# Stretched hydrogen beside two separate atoms

Pull a hydrogen molecule apart completely, and one electron stays on each atom. With the bonding orbital $g$ and the antibonding orbital $u$, both chosen positive on atom 1, the two atomic orbitals are then $(g+u)/\sqrt2$ and $(g-u)/\sqrt2$. At a bond length of 2.0 Å the separation is unfinished. An unrestricted Hartree–Fock calculation in the minimal STO-3G basis gives the spin-up electron the blue orbital $\psi_\alpha$ and the spin-down electron the red orbital $\psi_\beta$.

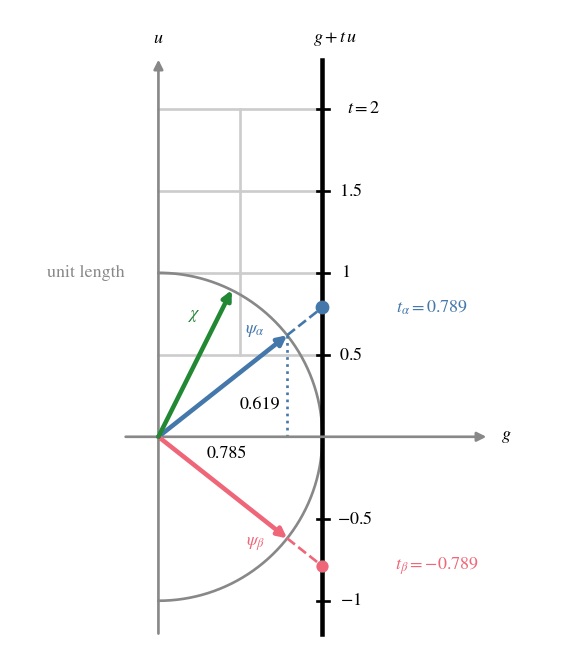

## What carries over

Draw the separate atoms into the same plane: their arrows run at 45° above and below the $g$ axis, and their extensions meet the black line at $t=\pm1$. The molecule keeps this mirror symmetry. The blue electron leans towards atom 1 and the red one towards atom 2, by equal amounts.

The reading rule carries over too. Stretching an orbital only multiplies the two-electron determinant by a number, so each arrow may be extended until its $g$ component is 1. The height $t$ reached on the black line is then the amplitude for lifting that electron from $g$ to $u$. It's the slope of the arrow, and it says how far the orbital has turned away from the restricted solution, which has both electrons in $g$.

## What changes

Look at the opening between the blue and red arrows. For separate atoms it is a right angle, since the two orbitals no longer overlap. Here it is narrower, and the printed components give the overlap that remains:

$$s=\langle\psi_\alpha|\psi_\beta\rangle=0.785^2-0.619^2=0.233.$$

This overlap controls the spin. For one spin-up and one spin-down electron in normalized orbitals,

$$\langle S^2\rangle=(1-s^2)\,\hbar^2 .$$

Parallel arrows mean a shared orbital and a pure singlet. Perpendicular arrows mean an equal mixture of singlet and triplet, with $\langle S^2\rangle=\hbar^2$. The determinant of two separate atoms, one spin up and one spin down, is therefore not a spin eigenstate either.

For any mirror pair with slopes $\pm t$,

$$s=\frac{1-t^2}{1+t^2},\qquad \frac{\langle S^2\rangle}{\hbar^2}=\frac{4t^2}{(1+t^2)^2}.$$

Now compare two distances from the atomic limit. On the black line, the blue point is about a fifth short of $t=1$. The spin value, $0.946\,\hbar^2$, is only about a twentieth short of its limit. Close to $t=1$ the overlap $s$ grows in proportion to the missing amplitude, but the spin value feels only its square. By this measure the molecule looks almost separated while its orbitals still overlap clearly. (The minimal basis is far from converged; the larger aug-cc-pVTZ basis gives $0.90\,\hbar^2$ at the same bond length.)

The overlap with the restricted determinant has no such flat top. It is the product of the two $g$ components, $1/(1+t^2)$: 0.616 for the molecule, against 0.5 for separate atoms.

## A case beyond the atomic limit

The green arrow $\chi$ is a freely chosen orbital of unit length, not a result of the calculation. Put the spin-up electron in $\chi$ and the spin-down electron in its mirror image below the $g$ axis.

1. Extend the green arrow to the black line and read $t$.
2. Find $s$. Its sign is now negative, because the opening between the arrows exceeds a right angle.
3. Find $\langle S^2\rangle$.

You should get $0.64\,\hbar^2$, less than for the molecule, although $\chi$ has turned further from $g$. Spin mixing peaks at the atomic limit and falls beyond it. As the arrows approach the vertical, both electrons end up in $u$, and a shared orbital again gives a singlet.

There is a second mark on the black line, below $t=1$, whose mirror pair has exactly the same $\langle S^2\rangle$. Find it by exchanging the $g$ and $u$ components of $\chi$, which replaces $t$ by $1/t$ and only reverses the sign of $s$. The spin value can't distinguish these two pairs, but the overlap with the restricted determinant can: it differs between them by a factor of $t^2$.